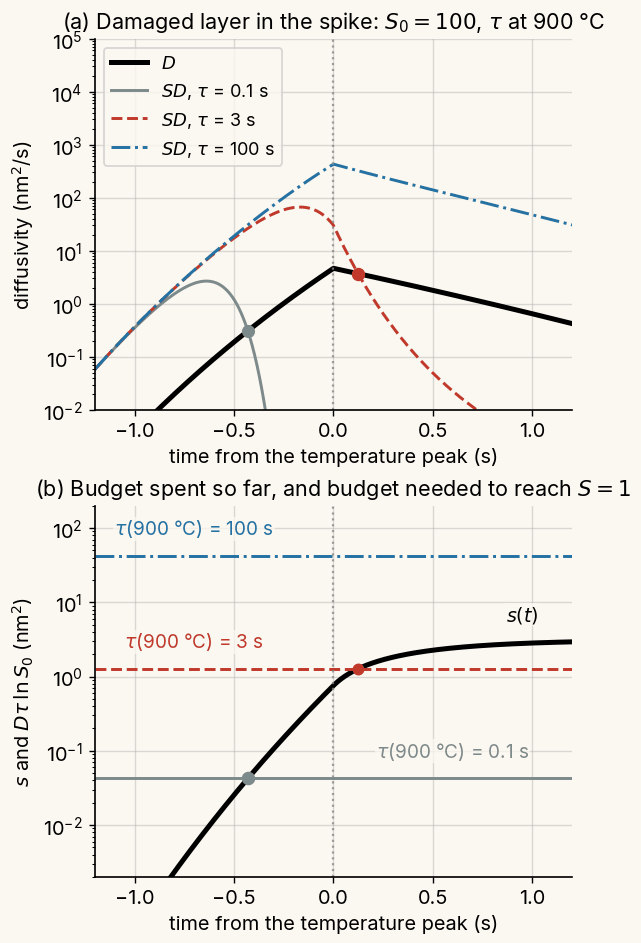

**Claim:** *A damaged layer spreads its dopants fastest when the wafer is hottest.*

Follow the layer of the red dashed curve through this model spike, heated at 250 K/s to 1050 °C and cooled at 80 K/s. Its total diffusivity is $D+SD$: the equilibrium part $D$ (black) plus the part due to excess point defects, whose enhancement $S$ starts at 100 and decays with time constant $\tau$.

In panel (a), red turns over while black is still climbing. Multiply the lead of the red maximum over the dotted line by the heating rate: the layer is still some 40 K short of the peak temperature. From there to the peak, $D$ grows a little less than threefold, but $S$ falls about sixfold. The sum falls too, so this layer spreads fastest before the wafer is hottest.

The excess has not run out, however. Panel (b) shows how much remains. The model takes $\tau\propto1/D$, so $S$ decays exponentially with the budget spent, $s=\int D\,dt$. The red line marks the budget $s_1$ at which $S=1$, hence

$$S=100^{\,1-s/s_1}.$$

At the dotted line, $s\approx0.75$ nm² and $s_1\approx1.3$ nm², which gives $S\approx7$. Panel (a) confirms it: at the same instant red stands not quite one decade above black. Defects still dominate the layer's diffusion at the peak, although that diffusion is already slowing. Only at the red dot, during cooling, do the two parts become equal.

The other two layers obey the claim, for opposite reasons. In the blue one, $S$ hardly decays during heating, so $SD$ rises with $D$ right up to the peak. In the grey one, the burst dies so early that its hump stays lower than the summit black reaches later. Among these three illustrative decay times, only the middle one breaks the rule: its burst lasts long enough to become large, but not long enough to keep growing up to the peak.